# Oxide skin thickness for a temperature-compensated silicon beam

**The line under comment.** A silicon core of thickness $h$ carries an oxide skin of thickness $t$ on its top face and another on its bottom face, so the total thickness is $H=h+2t$. Its flexural frequencies have zero temperature slope at $T_0$ when

$$\left(\frac{H}{h}\right)^3=1+\frac{E_s|a_s|}{E_o a_o},\qquad t=\frac h2\left[\left(1+\frac{E_s|a_s|}{E_oa_o}\right)^{1/3}-1\right].$$

Here $E_s$ and $E_o$ are the Young's moduli of silicon and oxide at $T_0$. Their temperature coefficients are

$$a_i=\frac{1}{E_i}\frac{dE_i}{dT}\bigg|_{T_0},\qquad a_s<0<a_o .$$

**Premises.**

- The beam is slender and uniform, with width $b$ and length $L$. It is clamped at $x=0$ and free at $x=L$. The side walls carry no oxide.
- The layers are perfectly bonded and linearly elastic. Cross-sections stay plane and normal to the bent axis, and each layer is in uniaxial stress along $x$.
- Deflections are small. Shear deformation, rotary inertia and damping are left out.
- Dimensions and densities do not change with temperature, and the undeflected layers are free of stress at every temperature considered.

## Comment 1. "Young's modulus of silicon": which one?

It is the modulus for uniaxial stress along the beam axis. Silicon is cubic; take the beam axis along [100] and the faces and side walls normal to the other two cube axes. Let the axial strain be $\varepsilon$ and the two equal lateral strains be $\varepsilon'$. Zero lateral stress requires

$$0=C_{12}\varepsilon+(C_{11}+C_{12})\varepsilon'\quad\Rightarrow\quad \varepsilon'=-\frac{C_{12}}{C_{11}+C_{12}}\,\varepsilon .$$

Substitution in the axial stress $\sigma=C_{11}\varepsilon+2C_{12}\varepsilon'$ gives

$$E_s=\frac{\sigma}{\varepsilon}=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}} .$$

The coefficient $a_s$ belongs to this combination. Write $a_{11}$ and $a_{12}$ for the relative temperature coefficients of $C_{11}$ and $C_{12}$. The chain rule gives

$$a_s=k_{11}a_{11}+k_{12}a_{12},\qquad k_{11}=\frac{C_{11}}{E_s}\left[1+\frac{2C_{12}^2}{(C_{11}+C_{12})^2}\right].$$

Multiplying both elastic constants by one factor multiplies $E_s$ by the same factor. Euler's theorem for homogeneous functions therefore gives $k_{11}+k_{12}=1$. With the compiled values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018), $k_{11}$ = 1.47 and $k_{12}$ = −0.472. Since $k_{11}\neq1$, the coefficient of $C_{11}$ may replace $a_s$ if and only if $a_{11}=a_{12}$.

## Comment 2. "The beam bends about its midplane": at every temperature?

Measure $z$ from the midplane and let $w(x,\tau)$ be the deflection at time $\tau$. Plane sections give the axial strain

$$\varepsilon(z)=\varepsilon_0-z\,w'',$$

where a prime on $w$ is a derivative with respect to $x$. The free end carries no axial force, and no axial load acts along the beam, so

$$0=b\int_{-H/2}^{H/2}E(z)\,\varepsilon(z)\,dz
=\varepsilon_0\,b\int_{-H/2}^{H/2}E\,dz-w''\,b\int_{-H/2}^{H/2}E\,z\,dz .$$

The modulus profile $E(z)$ is even in $z$, so the last integral vanishes. The first is positive, hence $\varepsilon_0=0$.

A temperature change alters the two skins equally. The profile remains even, and the neutral plane remains at $z=0$. Differentiating the rigidity with respect to temperature therefore requires no term for a moving neutral plane.

## Comment 3. "The cube of the thickness": where does it come from?

The elastic energy per unit length is

$$\frac b2\int_{-H/2}^{H/2}E(z)\,(z w'')^2dz=\frac12D\,(w'')^2,$$

which defines the flexural rigidity $D$. The core occupies $|z|<h/2$, and the skins occupy $h/2<|z|<H/2$. Thus

$$D=b\left[2E_s\int_0^{h/2}z^2dz+2E_o\int_{h/2}^{H/2}z^2dz\right]
=\frac b{12}\left[E_sh^3+E_o(H^3-h^3)\right].$$

The weight of the oxide is the difference of two cubes. Replacing it by $(2t)^3$ would place both skins together at the midplane, where their bending strain would be different.

## Comment 4. "The frequency follows the rigidity": why do mass and mode shape drop out?

With densities $\rho_s$ and $\rho_o$, the mass per length is

$$\mu=b\left[\rho_sh+\rho_o(H-h)\right].$$

The Lagrangian is

$$\mathcal L=\int_0^L\left[\frac\mu2\dot w^2-\frac D2(w'')^2\right]dx .$$

Varying the elastic term and integrating by parts twice gives

$$\int_0^LDw''\,\delta w''\,dx
=\left[Dw''\,\delta w'-Dw'''\,\delta w\right]_0^L+\int_0^LDw''''\,\delta w\,dx .$$

Hamilton's principle then yields

$$\mu\ddot w+Dw''''=0 .$$

The clamp sets $w=w'=0$ at $x=0$. At the free end $\delta w$ and $\delta w'$ are arbitrary, so $w''=w'''=0$ at $x=L$.

Insert $w=\phi(s)\cos\omega\tau$ with $s=x/L$. The equation becomes

$$\frac{d^4\phi}{ds^4}=q^4\phi,\qquad q^4=\frac{\mu\omega^2L^4}{D}.$$

The solutions that meet the clamp conditions are

$$\phi=A(\cosh qs-\cos qs)+B(\sinh qs-\sin qs).$$

The free-end conditions are

$$\begin{aligned}
A(\cosh q+\cos q)+B(\sinh q+\sin q)&=0,\\
A(\sinh q-\sin q)+B(\cosh q+\cos q)&=0.
\end{aligned}$$

A nonzero solution requires a vanishing determinant:

$$(\cosh q+\cos q)^2-(\sinh^2q-\sin^2q)=2+2\cos q\cosh q=0 .$$

This equation contains no material property. Its first positive root is $q_1$ = 1.8751, and every root $q_n$ is independent of temperature. The frequencies are

$$f_n=\frac{q_n^2}{2\pi L^2}\sqrt{\frac D\mu}.$$

Under the premises $L$ and $\mu$ are constant in temperature, so

$$\frac1{f_n}\frac{df_n}{dT}=\frac1{2D}\frac{dD}{dT}.$$

The oxide mass changes the frequency itself but cancels from this relative slope. The same compensated thickness serves every flexural mode of the model.

## Comment 5. "Set the slope to zero": does a solution exist, and is it unique?

Differentiate $D$ at fixed $h$ and $H$, using $dE_i/dT=E_ia_i$. The relative frequency slope, denoted $S$, is

$$S=\frac1{f_n}\frac{df_n}{dT}
=\frac12\,\frac{E_sa_sh^3+E_oa_o(H^3-h^3)}{E_sh^3+E_o(H^3-h^3)} .$$

This can be written as

$$S=\tfrac12\left[(1-\eta)a_s+\eta a_o\right],\qquad
\eta=\frac{E_o(H^3-h^3)}{E_sh^3+E_o(H^3-h^3)} .$$

By Comment 3, $\eta$ is the oxide's share of the bending energy. As $H$ grows from $h$ without bound at fixed $h$, $\eta$ rises strictly from 0 towards 1. Thus $S$ rises strictly from $a_s/2$ towards $a_o/2$. Because $a_s<0<a_o$, it crosses zero once.

At the crossing the numerator vanishes:

$$E_oa_o(H^3-h^3)=-E_sa_sh^3=E_s|a_s|h^3 .$$

Division by $E_oa_oh^3$ gives the cubic condition in the line under comment. Taking the positive real cube root and using $t=(H-h)/2$ gives the skin thickness. The corresponding energy share is

$$\eta=\frac{|a_s|}{a_o+|a_s|},$$

which contains neither modulus.

## Comment 6. "A stiffness average": why not weight by thickness?

Define

$$X=\frac{E_s|a_s|}{E_oa_o},\qquad \lambda=\frac Hh=(1+X)^{1/3}.$$

For axial stretching the stiffness is proportional to $E_sh+E_o(H-h)$. Setting its temperature derivative to zero gives $H/h=1+X$, or a skin of thickness $hX/2$.

Bending requires less oxide. For $X>0$,

$$\left(1+\frac X3\right)^3=1+X+\frac{X^2}{3}+\frac{X^3}{27}>1+X ,$$

so $\lambda-1<X/3$ and

$$t<\frac{hX}{6}.$$

The flexural skin is therefore thinner than one third of the skin that compensates axial stretching. The difference arises from the factor $z^2$ in the bending energy, which gives the outer layers greater weight.

## Comment 7. "First-order compensation": what is left?

Let $\theta=T-T_0$ and include quadratic modulus coefficients $b_s$ and $b_o$:

$$E_i(T)=E_i\left(1+a_i\theta+b_i\theta^2\right).$$

The linear terms in $D$ cancel at the compensated thickness. Using $E_o(H^3-h^3)=E_sh^3|a_s|/a_o$ in the remaining terms gives

$$\frac{D(T)}{D(T_0)}=1+\frac{a_ob_s+|a_s|b_o}{a_o+|a_s|}\,\theta^2 .$$

The expansion of the square root is then

$$\frac{f_n(T)}{f_n(T_0)}=1+\frac12\,\frac{a_ob_s+|a_s|b_o}{a_o+|a_s|}\,\theta^2+O(\theta^4).$$

If both moduli are linear in temperature, $b_s=b_o=0$ and the frequency is constant wherever that linear law and the other premises hold. Otherwise, first-order compensation removes the slope at $T_0$ but leaves the curvature shown.

## Comment 8. "Neglecting expansion": what has been removed?

The removed term can be found for a bare silicon beam. Its frequency scales as

$$f\propto\frac{h}{L^2}\sqrt{\frac{E_s}{\rho_s}} .$$

Let $\alpha$ be the linear expansion coefficient. To first order in $\theta$, the relative change of $h$ is $\alpha\theta$, that of $L^{-2}$ is $-2\alpha\theta$, and that of $\rho_s^{-1/2}$ is $+\tfrac32\alpha\theta$. Their sum is $\alpha\theta/2$, so

$$\frac1f\frac{df}{dT}=\frac{a_s+\alpha}{2} .$$

For the compiled silicon expansion of 2.6 ppm/K at 293 K (Kaye and Laby Online), the extra slope is 1.30 ppm/K. This is the bare-core term. In the coated beam, unequal layer expansions would also produce stress, which the present premises exclude.

## Comment 9. "Core thickness $h$": before or after oxidation?

It is the thickness after oxidation. Let the silicon beam start with bare faces and thickness $h_0$. Suppose that growth proceeds normal to the faces and that all consumed silicon enters the oxide. If $n_s$ and $n_o$ are the numbers of silicon atoms per volume in the two solids, growth of a skin $t$ consumes a depth $\beta t$ with

$$n_s\beta t=n_ot\quad\Rightarrow\quad\beta=\frac{n_o}{n_s}.$$

Both faces lose silicon, hence

$$h=h_0-2\beta t,\qquad H=h+2t=h_0+2(1-\beta)t .$$

At compensation $2t=(\lambda-1)h$. Insertion in $h_0=h+2\beta t$ gives

$$h_0=h\left[1+\beta(\lambda-1)\right],\qquad
t=\frac{h_0}{2}\,\frac{\lambda-1}{1+\beta(\lambda-1)} .$$

Using $h_0$ in place of $h$ in the original thickness formula overestimates $t$ by the factor $1+\beta(\lambda-1)$.

The error in frequency slope follows from differentiating $S$ along the growth path. Put $r=E_o/E_s$ and $u=(H/h)^3-1$, so that

$$S=\frac12\,\frac{a_s+ra_ou}{1+ru}.$$

At compensation the numerator is zero, and $ru=|a_s|/a_o$. Therefore

$$\frac{dS}{du}=\frac{ra_o}{2(1+ru)}=\frac{ra_o^2}{2(a_o+|a_s|)} .$$

Along the growth path, $dH/dt=2(1-\beta)$ and $dh/dt=-2\beta$. The quotient rule gives

$$\frac{d(H/h)}{dt}=\frac{2(1-\beta)+2\beta\lambda}{h}
=\frac{2[1+\beta(\lambda-1)]}{h} .$$

Since $du/d(H/h)=3\lambda^2$ at compensation,

$$\frac{dS}{dt}=\frac{3ra_o^2\lambda^2\left[1+\beta(\lambda-1)\right]}{h\,(a_o+|a_s|)} .$$

The derivative is positive: too much oxide makes the frequency rise with temperature near $T_0$, and too little makes it fall.

## Comment 10. The formula with numbers

Consider a [100] silicon cantilever with initial thickness $h_0$ = 2000 nm, oxidized on both faces, and set $T_0$ = 293 K. The compiled elastic constants of Comment 1 carry no stated temperature. The model assumes that they apply at $T_0$. Comment 1 then gives $E_s$ = 130.0 GPa.

The remaining model parameters are assumed:

| Quantity | Assumed value |
|---|---|
| Oxide modulus $E_o$ | 70 GPa |
| Silicon coefficient magnitude $\lvert a_s\rvert$ | 60 ppm/K |
| Oxide coefficient $a_o$ | 180 ppm/K |
| Silicon consumption ratio $\beta$ | 0.45 |

The thickness condition becomes

$X$ = 0.619, $\quad(H/h)^3$ = 1.619, $\quad H/h$ = 1.174.

Including silicon consumption, the required oxide thickness is **162 nm on each face**. The remaining core is 1855 nm thick, and the whole beam is 2178 nm thick. The oxide occupies 14.8 percent of the thickness and holds 25 percent of the bending energy.

Before oxidation the model's frequency slope is −30 ppm/K. At the calculated skin thickness it is zero to first order. Around that point each additional nanometre of grown oxide changes the slope by 0.175 ppm/K.

If $h_0$ were mistakenly used as the final core thickness, the prescribed skin would be 174 nm. Growing that skin would leave a positive slope of 2.20 ppm/K, evaluated from the full expression for $S$. These thicknesses and slopes are results of the model with the assumed parameters above.

How does the frequency slope change as the oxide grows? The plot shows $S$ at $T_0$ against the skin thickness $t$ on each face for $h_0$ = 2000 nm, with silicon consumption included and the elastic parameters and $\beta$ held at the values above. The curve rises from −30 ppm/K, crosses zero once at the compensated thickness, and is already positive at the thickness found by mistaking $h_0$ for the final core.

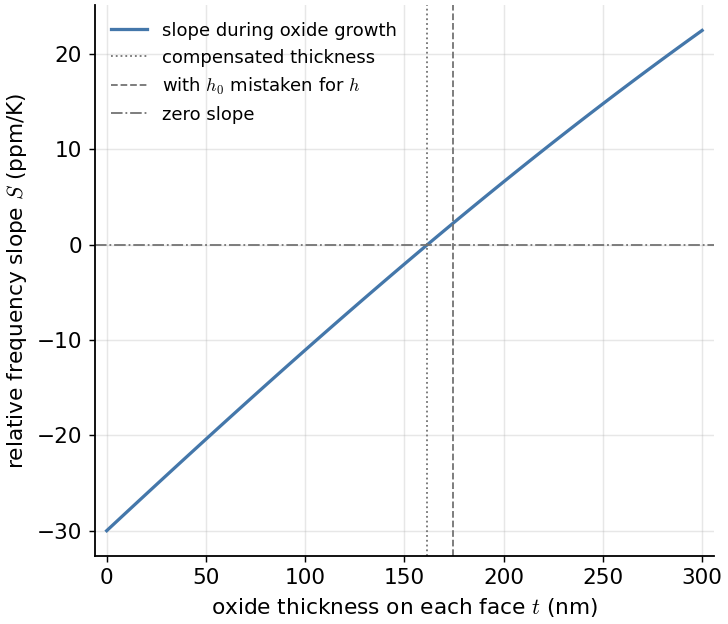

